# A King-plot bound on an electron–neutron force from three levels

**Student:** Suppose I measure the isotope shifts of one clock line in Sr and one in Sr⁺. How can that bound a new force if I know neither the mass shifts nor the nuclear radii?

**Lecturer:** Both lines see the same nuclei, so those unknowns can be eliminated. Let each electron feel $V=a(A-Z)e^{-r/L}/r$ from a point source of $A-Z$ neutrons, with $a>0$ repulsive. Take nonrelativistic electrons and spinless nuclei, and work to first order in $a$, the inverse nuclear mass $1/M_A$ and the mean-square charge radius. The energy of line $i$ in isotope $A'$ minus that in $A$ is

$$\nu_i=K_i\mu+F_i\,\delta\langle r^2\rangle+aX_i(A'-A),\qquad \mu=\frac1{M_A}-\frac1{M_{A'}}.$$

The mass-shift coefficient $K_i$ is isotope-independent, as are

$$F_i=\frac{Zq_e^2}{6\varepsilon_0}\Delta n_i(0),\qquad X_i=\Delta\Big\langle\frac{e^{-r/L}}{r}\Big\rangle_i=4\pi\int_0^\infty r\,e^{-r/L}\Delta n_i\,dr.$$

Here $q_e$ is the elementary charge, and $\Delta n_i(r)$ is the spherically averaged electron density, upper level minus lower.

**Student:** That is still full of unknowns.

**Lecturer:** Take three isotope pairs, divide by $\mu$, and form three-component vectors $m\boldsymbol\nu_i=\nu_i/\mu$, $\boldsymbol\rho=\delta\langle r^2\rangle/\mu$, $\mathbf h=(A'-A)/\mu$ and $\mathbf 1=(1,1,1)$:

$$m\boldsymbol\nu_i=K_i\mathbf 1+F_i\boldsymbol\rho+aX_i\mathbf h.$$

The King plot shows $m\boldsymbol\nu_2$ against $m\boldsymbol\nu_1$. Its three points span a triangle of signed area $\tfrac12\det(m\boldsymbol\nu_1,m\boldsymbol\nu_2,\mathbf 1)$. Determinants with parallel columns vanish, so

$$\det(m\boldsymbol\nu_1,m\boldsymbol\nu_2,\mathbf 1)=aST,\qquad \det(m\boldsymbol\nu_i,\mathbf h,\mathbf 1)=F_iT,$$

where $S=F_1X_2-F_2X_1$ and $T=\det(\boldsymbol\rho,\mathbf h,\mathbf 1)$. If $ST\neq0$,

$$a=\frac{\det(m\boldsymbol\nu_1,m\boldsymbol\nu_2,\mathbf 1)}{X_2\det(m\boldsymbol\nu_1,\mathbf h,\mathbf 1)-X_1\det(m\boldsymbol\nu_2,\mathbf h,\mathbf 1)}.\tag{1}$$

The $K_i$, the $F_i$ and the radii are gone.

**Student:** I distrust a formula that could be $0/0$. Show me a case where it isn't.

**Lecturer:** Two lines need at least three levels. Bind one electron with a charge number $\zeta$ in place of $Z$, and set $b=a_0/\zeta$, with $a_0$ the Bohr radius. Line 1 is $1s\to2s$ and line 2 is $1s\to2p$; spherical perturbations do not mix $2s$ with $2p$. With $s=r/b$,

$$n_{1s}=\frac{e^{-2s}}{\pi b^3},\qquad n_{2s}=\frac{(1-s/2)^2e^{-s}}{8\pi b^3},\qquad n_{2p}=\frac{s^2e^{-s}}{96\pi b^3}.$$

Hence $F_2=-\zeta q_e^2/(6\pi\varepsilon_0b^3)$ and $F_1=\tfrac78F_2$. With $x=L/b$, the integrals $Y=b\langle e^{-r/L}/r\rangle$ are

$$Y_{1s}=\frac{4x^2}{(1+2x)^2},\qquad Y_{2s}=\frac{x^2(2+x^2)}{4(1+x)^4},\qquad Y_{2p}=\frac{x^4}{4(1+x)^4}.$$

Since $bX_1=Y_{2s}-Y_{1s}$ and $bX_2=Y_{2p}-Y_{1s}$, we get $S=F_2D/b$ with

$$D=\tfrac18Y_{1s}+\tfrac78Y_{2p}-Y_{2s}=\frac{x^4(31+60x+12x^2)}{32(1+x)^4(1+2x)^2}.\tag{2}$$

This is positive for every $L>0$.

**Student:** But a straight King plot just gives $a=0$. Where is the bound?

**Lecturer:** Give each of the six shifts an independent standard error $\sigma$, treat the masses and $X_i$ as known, and propagate linearly about $a=0$. The numerator of (1) changes by $(F_2\,\delta m\boldsymbol\nu_1-F_1\,\delta m\boldsymbol\nu_2)\cdot(\boldsymbol\rho\times\mathbf 1)$. Summing squares over the pairs $k$ gives

$$\sigma_a=\frac{\sigma G\sqrt{F_1^2+F_2^2}}{|S|},\qquad G=\frac1{|T|}\Big[\sum_k\frac{(\boldsymbol\rho\times\mathbf 1)_k^2}{\mu_k^2}\Big]^{1/2}.$$

At two standard deviations, a straight plot in our model means

$$|a|<2\sigma_a=\frac{2\sqrt{1+(7/8)^2}\;G\,\sigma b}{D(x)}.$$

**Student:** In numbers?

**Lecturer:** Take $A$ = 84 and $A'$ = 86, 88, 90, with $M_A=A$ amu. Assume $\zeta$ = 1, $\delta\langle r^2\rangle$ = 0.1, 0.15, 0.3 fm², and $\sigma/2\pi\hbar$ = 1 Hz. Then $T\neq0$ and $G$ = 12.3. The results are the model's, not strontium's:

| $L/b$ | $X_1/X_2$ | $D$ | $2\sigma_a/\hbar c$ |
|---|---|---|---|
| 0.001 | 0.8750002 | 9.63 × 10⁻¹³ | 3.75 × 10⁻⁵ |
| 0.01 | 0.8750237 | 9.12 × 10⁻⁹ | 3.96 × 10⁻⁹ |
| 0.1 | 0.8769820 | 5.50 × 10⁻⁵ | 6.56 × 10⁻¹³ |
| 1 | 0.9271255 | 0.0224 | 1.62 × 10⁻¹⁵ |
| 10 | 0.9953617 | 0.0886 | 4.08 × 10⁻¹⁶ |
| 100 | 0.9999359 | 0.0937 | 3.86 × 10⁻¹⁶ |

**Student:** Something is off. Each $X_i$ falls as $L^2$ at short range, yet the first two bounds differ by a factor of 9500, not $10^2$.

**Lecturer:** Look at the second column. As $L\to0$, $X_1/X_2\to\tfrac78=F_1/F_2$. The force then imitates a change of nuclear radius, which slides the points along the King line without bending it. What survives in (2) is $D\to\tfrac{31}{32}x^4$.

**Student:** That could be an accident of hydrogenic functions. Sr and Sr⁺ have different electron clouds.

**Lecturer:** They have the same nuclear charge, so Kato's cusp condition for a point Coulomb nucleus fixes the same relative slope in both:

$$\Delta n_i(r)=\Delta n_i(0)\Big(1-\frac{2Zr}{a_0}\Big)+c_ir^2+\dots$$

Integrating term by term,

$$X_i=4\pi\Delta n_i(0)\Big(L^2-\frac{4ZL^3}{a_0}\Big)+24\pi c_iL^4+\dots$$

The $L^2$ and $L^3$ terms are proportional to $F_i$ with a common factor, so both cancel in $S$:

$$S=24\pi(F_1c_2-F_2c_1)L^4+\dots$$

Under our premises the sensitivity $1/\sigma_a$ therefore falls at least as fast as $L^4$. The model has $c_1=-57/(32\pi b^5)$ and $c_2=-191/(96\pi b^5)$, which reproduce the coefficient $\tfrac{31}{32}$.

**Student:** And why does a longer range stop helping?

**Lecturer:** When $L$ far exceeds the size of the cloud, expand $e^{-r/L}/r=1/r-1/L+r/(2L^2)-\dots$ The constant drops out because both levels hold the same number of electrons. Thus $X_i=\Delta\langle1/r\rangle_i+O(L^{-2})$, and the bound becomes flat provided $F_1\Delta\langle1/r\rangle_2\neq F_2\Delta\langle1/r\rangle_1$. In the model, (2) gives $D=\tfrac3{32}-\tfrac{23}{32}x^{-2}+\dots$, so for $L\gg a_0$ the bound on $|a|/\hbar c$ levels off at 3.85 × 10⁻¹⁶.

The plot below shows the model's bound against $L/b$ for $\zeta$ = 1, $\sigma/2\pi\hbar$ = 1 Hz and the same isotopes and radii as in the table. It follows $L^{-4}$ at short range and turns into the plateau near $L\approx b$. For comparison, setting $X_1=0$ by hand removes the cancellation in $S$ and gives the $L^{-2}$ law you expected; the widening gap at small $L$ is the price of a force that imitates a change of nuclear radius.

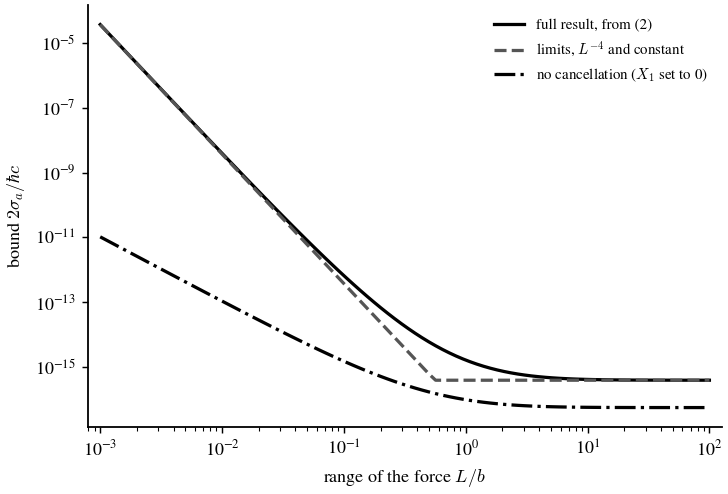

